You know the chain with hopping only between nearest neighbours: its band is a single cosine, $E=E_0-2t\cos ka$. Let us use it to test a recipe for Chern numbers.

Slide a potential $V_0\cos(2\pi x/a)$ slowly past the electrons. The sliding adds a velocity to each Bloch state; divided by the sliding speed, it is the Berry curvature $\Omega=1-m/m^*$, with $1/m^*=\hbar^{-2}\,d^2E/dk^2$. Its average over the zone is the Chern number, 1 for every separated band. The recipe replaces this average by a sum over $N$ equally spaced $k$.

For the single cosine, $N=2$ is already exact: the samples at $k=0$ and $\pi/a$ cancel. The bands below, computed in plane waves for $a=1$ nm, contain further harmonics $\cos nka$, from hopping over $n$ cells.

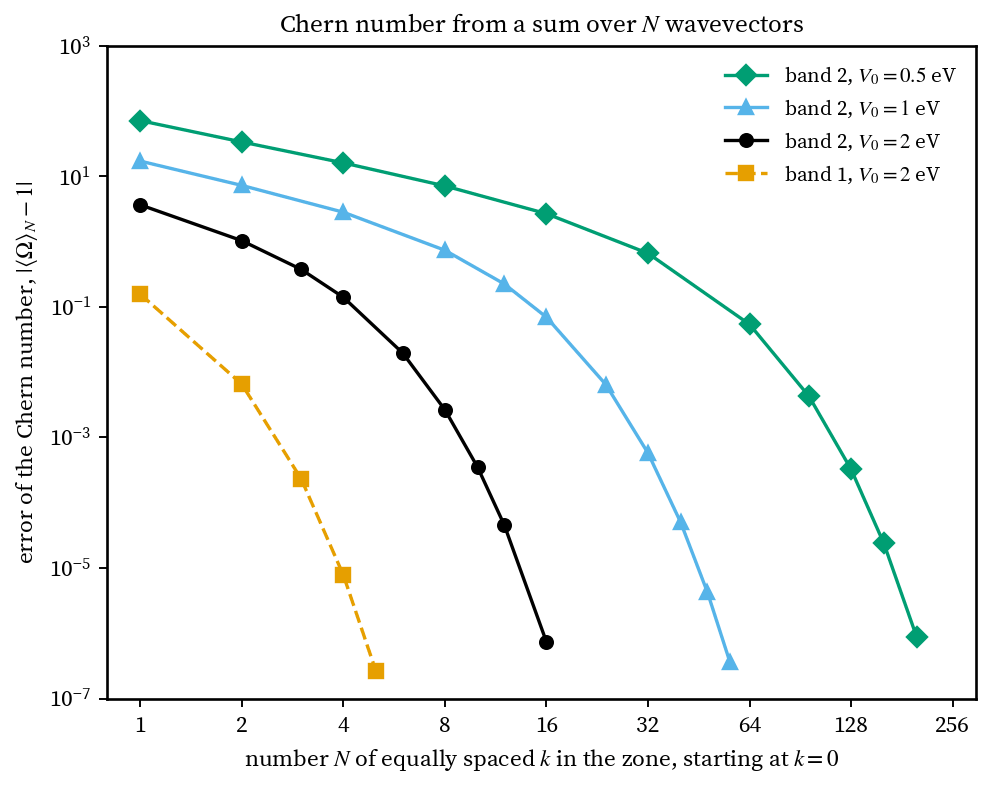

**What carries over.** $N$ samples cancel every harmonic except those with $n$ a multiple of $N$. The orange curve therefore measures hopping. Its first point is mainly the $n=1$ harmonic, about 0.16; its second is mainly $n=2$, about 0.007. Two derivatives multiply each harmonic by $n^2$, so the hopping ratio is

$$\frac{|t_2|}{|t_1|}\approx\frac{0.007}{4\times0.16}\approx0.01 .$$

Band 1 is nearly the chain you know.

**What changes.** Follow the teal curve from the left. At first, doubling $N$ only about halves the error. Band 2 nearly touches band 3 at $k=0$, where $\Omega$ has a tall, narrow spike. One sample sits on it, with weight $1/N$. The steep fall begins once the spacing of the samples resolves the spike.

The spike's width is roughly the gap above band 2 divided by the slope of the free-electron parabolas where they cross. Changing $V_0$ leaves that slope alone but changes the gap: 0.874 eV for $V_0=2$ eV, 0.079 eV for $V_0=0.5$ eV, a ratio of 11. The black and teal curves drop just below $10^{-6}$ at $N=16$ and $200$, a ratio of 12.5. So when a weaker potential narrows this gap, raise $N$ by about the same factor.